A Chebyshev expansion of the mean-field gap equation, damped with the Jackson kernel, smears energies and so weakens pairing. How many moments $M$ keep the critical temperature correct to 1%? A shift that small is hard to read from the stability boundary below, but the law governing it can be derived and then calibrated where the shift is large.

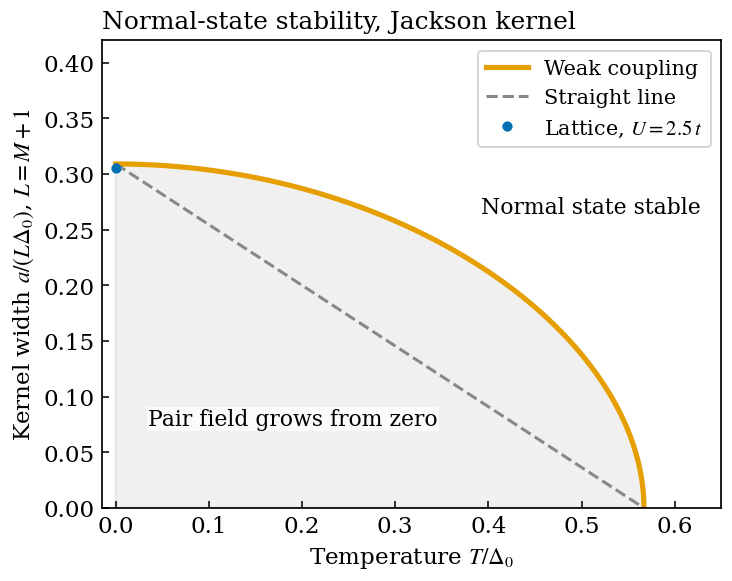

Let $a$ be the energy that scales the spectrum into $[-1,1]$, $L=M+1$, and $\Delta_0$ the zero-temperature gap without a kernel; $k_B=1$. Near the Fermi level the kernel convolves $f(\xi)=\tanh(\xi/2T)$ with a symmetric peak of variance $\sigma^2=(\pi a/L)^2$. For $\sigma\ll T$,

$$f\to f+\tfrac{\sigma^2}{2}f''.$$

In weak coupling, with a constant density of states, the normal state becomes unstable when $\int d\xi\,f/\xi$ reaches a value fixed by the attraction. Without the kernel this integral depends on temperature as $-\ln T$, so the boundary obeys

$$\ln\frac{T_c}{T}=-\frac{\sigma^2}{2}\int_0^\infty\frac{f''}{\xi}\,d\xi ,$$

where $T_c$ is the kernel-free value. Insert $f=4T\sum_{n\ge0}\xi/(\xi^2+\omega_n^2)$ with $\omega_n=(2n+1)\pi T$. Each term $\xi/(\xi^2+\omega_n^2)$ contributes $-\pi/\omega_n^3$ to the integral, and the sum gives

$$\ln\frac{T_c}{T}=\frac{7\zeta(3)}{4}\left(\frac{a}{LT}\right)^2 .$$

With $T_c=0.567\,\Delta_0$, the leading order is

$$1-\frac{T}{T_c}\approx 6.5\,w^2,\qquad w=\frac{a}{L\Delta_0}.$$

**Test.** The orange curve must meet the horizontal axis vertically, as a parabola. Go across from $w=0.10$ to this curve, read the temperature there, and divide its distance from the foot of the curve by $T_c$. The law predicts 0.065. The dashed line, which treats kernel width as an added temperature, gives about 0.32 at the same height.

**Estimate.** Call your measured fraction $p$. Quadratic scaling puts the 1% shift at

$$w_{1\%}=0.10\sqrt{0.01/p},$$

close to 0.04, or $L\approx25\,a/\Delta_0$. Linear scaling along the dashed line would have demanded more than $300\,a/\Delta_0$.

The zero-temperature gap is much less demanding: 1% accuracy there needs only $L\approx7\,a/\Delta_0$. Its spectrum begins at $\Delta_0$, where the expanded function is a flat step, so only the kernel's tails reach across the jump and the error falls as $L^{-3}$. At $T_c$ the gap has closed, and the kernel acts on the curved part of $\tanh$, leaving an $L^{-2}$ error. An order chosen by converging the gap at $T=0$ can therefore be more than three times too small for $T_c$.